# Biaxial modulus and normal strain of an epitaxial film: margin comments

A coherent $\mathrm{Si}_{1-x}\mathrm{Ge}_x$ film with $x=$ 0.3 lies on Si(001). Its in-plane strain $e$ is imposed by the substrate, and its top surface is free. The results under discussion are

$$\sigma=Me,\qquad u=Me^2,\qquad M_{001}=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}},\qquad \frac{e_\perp}{e}=-\frac{2C_{12}}{C_{11}},$$

where $\sigma$ is the in-plane stress, $u$ the elastic energy per volume and $e_\perp$ the strain along the surface normal.

**Question.** How do $\sigma$, $e_\perp$ and $u$ respond if one changes (A) the substrate lattice, (B) the orientation, (C) $C_{44}$ alone, or (D) $C_{12}$ alone?

**Premises.** Linear elasticity holds, the strain is uniform, and the substrate is thick and undeformed. Strains refer to the relaxed film, and tension is positive. Shear follows $\sigma_{yz}=2C_{44}\varepsilon_{yz}$ in cubic axes. The crystal is stable: $K=(C_{11}+2C_{12})/3$, $C'=(C_{11}-C_{12})/2$ and $C_{44}$ are positive.

## Comments on the derivation

**Beside "the strain is the misfit".** Let the relaxed lattice parameter be $a_0(1+fx)$, with an assumed $f=$ 0.04. On a relaxed substrate of composition $y$,

$$e=\frac{1+fy}{1+fx}-1=\frac{f(y-x)}{1+fx}.$$

Silicon has $y=0$, so $e=$ −1.19 percent: the film is compressed. Two aligned cubic lattices differ by a uniform scale factor, so $e$ is the same for (001) and (111).

**Beside "there is no shear".** A free surface imposes three conditions, $\sigma_{xz}=\sigma_{yz}=\sigma_{zz}=0$, with $z$ along the normal. They minimise $u$ over the three strains that the substrate leaves free. The energy is positive definite, so this minimum is unique. If the normal is a three-, four- or sixfold axis, the minimum must be unchanged by that rotation. The pair $(\varepsilon_{xz},\varepsilon_{yz})$ rotates as an in-plane vector, so it vanishes. The in-plane stress is isotropic for the same reason.

**Beside "insert the elastic constants".** Write the strain as $e\,\mathbf 1+d\,\mathbf n\mathbf n^{T}$, with unit normal $\mathbf n$ and $d=e_\perp-e$. Splitting it into a volume change and a traceless part gives

$$u=\tfrac12K(3e+d)^2+\tfrac23Gd^2,\qquad G=\begin{cases}C' & (001)\\ C_{44} & (111).\end{cases}$$

For (001) the traceless part is diagonal in the cubic axes. For (111) it has off-diagonal elements $d/3$ and a zero diagonal. This is why different shear moduli enter.

**Beside "set the normal traction to zero".** At fixed $e$ the condition is $\partial u/\partial d=K(3e+d)+\tfrac43Gd=0$. With

$$w=\frac{K}{K+\tfrac43G}$$

the solution is $d=-3we$. The normal strain and the modulus are

$$\frac{e_\perp}{e}=1-3w,\qquad M=6Gw=\frac{6KG}{K+\tfrac43G},\qquad \frac1M=\frac1{6G}+\frac2{9K}.$$

Thus $w=M/(6G)$ is the share of shear in the compliance $1/M$. Setting $G=C'$ returns the (001) formulas above. Setting $G=C_{44}$ gives

$$M_{111}=\frac{6C_{44}(C_{11}+2C_{12})}{C_{11}+2C_{12}+4C_{44}},\qquad \frac{e_\perp}{e}=-\frac{2(C_{11}+2C_{12}-2C_{44})}{C_{11}+2C_{12}+4C_{44}}.$$

**Beside "the energy is $Me^2$".** The factor $\tfrac12$ has not been lost. Two in-plane directions do work, so $\mathrm du=2\sigma\,\mathrm de$. With $\sigma=Me$ this integrates to $u=Me^2$.

**Beside "similarly for a hexagonal film".** With the sixfold axis along the normal, $\sigma_{zz}=2C_{13}e+C_{33}e_\perp=0$. Substitution into $\sigma=(C_{11}+C_{12})e+C_{13}e_\perp$ gives $M=C_{11}+C_{12}-2C_{13}^2/C_{33}$.

## The reference film

The compiled values for silicon (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. The model film has these constants multiplied by an assumed factor 0.94. All results below belong to this model.

On Si(001), $M=$ 169 GPa and $\sigma=$ −2.01 GPa. The normal strain is 0.915 percent, so the cell is stretched along the normal, with $c/a=(1+e_\perp)/(1+e)=$ 1.0213.

## Comments on the response

**A. The substrate becomes a relaxed alloy with $y=$ 0.5.**

*Reasoning.* The substrate cell is now larger than the film's, so $e$ changes sign. The modulus and the ratio $e_\perp/e$ belong to the film and stay fixed. Stress and normal strain therefore reverse, while $u$, being even in $e$, stays positive. Since $e\propto y-x$ at fixed $x$, the strain is multiplied by $-2/3$ and the energy by $4/9$.

*Calculation.* The strain is 0.791 percent and the stress 1.34 GPa. The cell is flattened: $c/a=$ 0.98610.

**B. Film and substrate are both turned to (111).**

*Reasoning.* $K$ and $e$ stay, while $G$ passes from $C'=$ 47.8 GPa to the larger $C_{44}=$ 74.7 GPa. Stress and energy must rise. They rise by a smaller factor than $G$, because the bulk part of $1/M$ is unchanged. The normal strain must shrink: constant volume would require $e_\perp=-2e$, and shear stiffness opposes that change of shape.

*Calculation.* If $G$ is multiplied by $g$, the compliance formula gives

$$\frac{M_{\text{new}}}{M}=\frac1{1+w(1/g-1)}.$$

With $w=$ 0.591 and $g=$ 1.56, $M$ is multiplied by 1.27. The ratio $e_\perp/e$ goes from −0.772 to −0.440. The distortion is now trigonal, along the [111] normal.

**C. $C_{44}$ is multiplied by 0.9.**

*Reasoning.* On (001) nothing changes, since $C_{44}$ is absent from $u$. On (111) the film softens, by a smaller fraction than $C_{44}$ because $w<1$.

*Calculation.* The (111) film has $w=$ 0.480. The formula under B, with $g=$ 0.9, lowers $M_{111}$, $\sigma$ and $u$ by 5.06 percent each.

**D. $C_{12}$ is multiplied by 1.1 on (001), with $C_{11}$ fixed.**

*Reasoning.* A larger elastic constant need not make a stiffer film. Raising $C_{12}$ stiffens $K$ but softens $C'$. For an increase $\delta$,

$$\Delta M=\delta\left(1-\frac{4C_{12}+2\delta}{C_{11}}\right).$$

This is negative for every $\delta>0$ if $C_{12}/C_{11}>1/4$. Here the ratio is 0.386, so stress and energy fall. The normal strain grows in proportion to $C_{12}$.

The plot below shows $M$ for both orientations against $C_{12}/C_{11}$, with $C_{11}=$ 156 GPa and $C_{44}=$ 74.7 GPa held fixed. The (001) modulus peaks at a ratio of 1/4 and then falls to zero at $C_{12}=C_{11}$, where $C'$ vanishes; the model film already lies on the falling side. The (111) modulus, whose shear part is set by the fixed $C_{44}$, rises throughout.

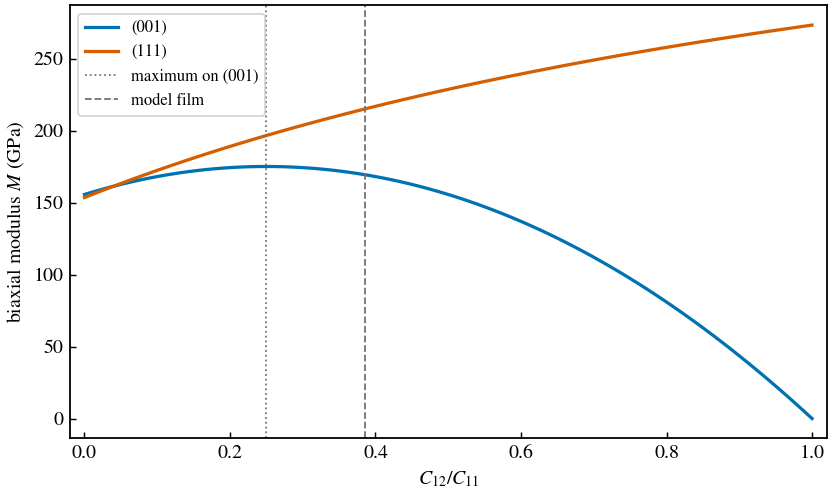

*Calculation.* $M$ falls by 2.20 percent, while $e_\perp$ is multiplied by 1.1.

## The responses side by side

| Case | $e$ (%) | $M$ (GPa) | $\sigma$ (GPa) | $e_\perp/e$ | $u$ (J per cubic cm) |
|---|---|---|---|---|---|
| Reference, (001) | −1.19 | 169 | −2.01 | −0.772 | 23.8 |
| A: alloy substrate, (001) | 0.791 | 169 | 1.34 | −0.772 | 10.6 |
| B: (111) | −1.19 | 215 | −2.55 | −0.440 | 30.3 |
| C: lower $C_{44}$, (111) | −1.19 | 204 | −2.42 | −0.519 | 28.7 |
| D: higher $C_{12}$, (001) | −1.19 | 166 | −1.96 | −0.849 | 23.3 |

Case C is to be compared with case B; the other changes are to be compared with the reference.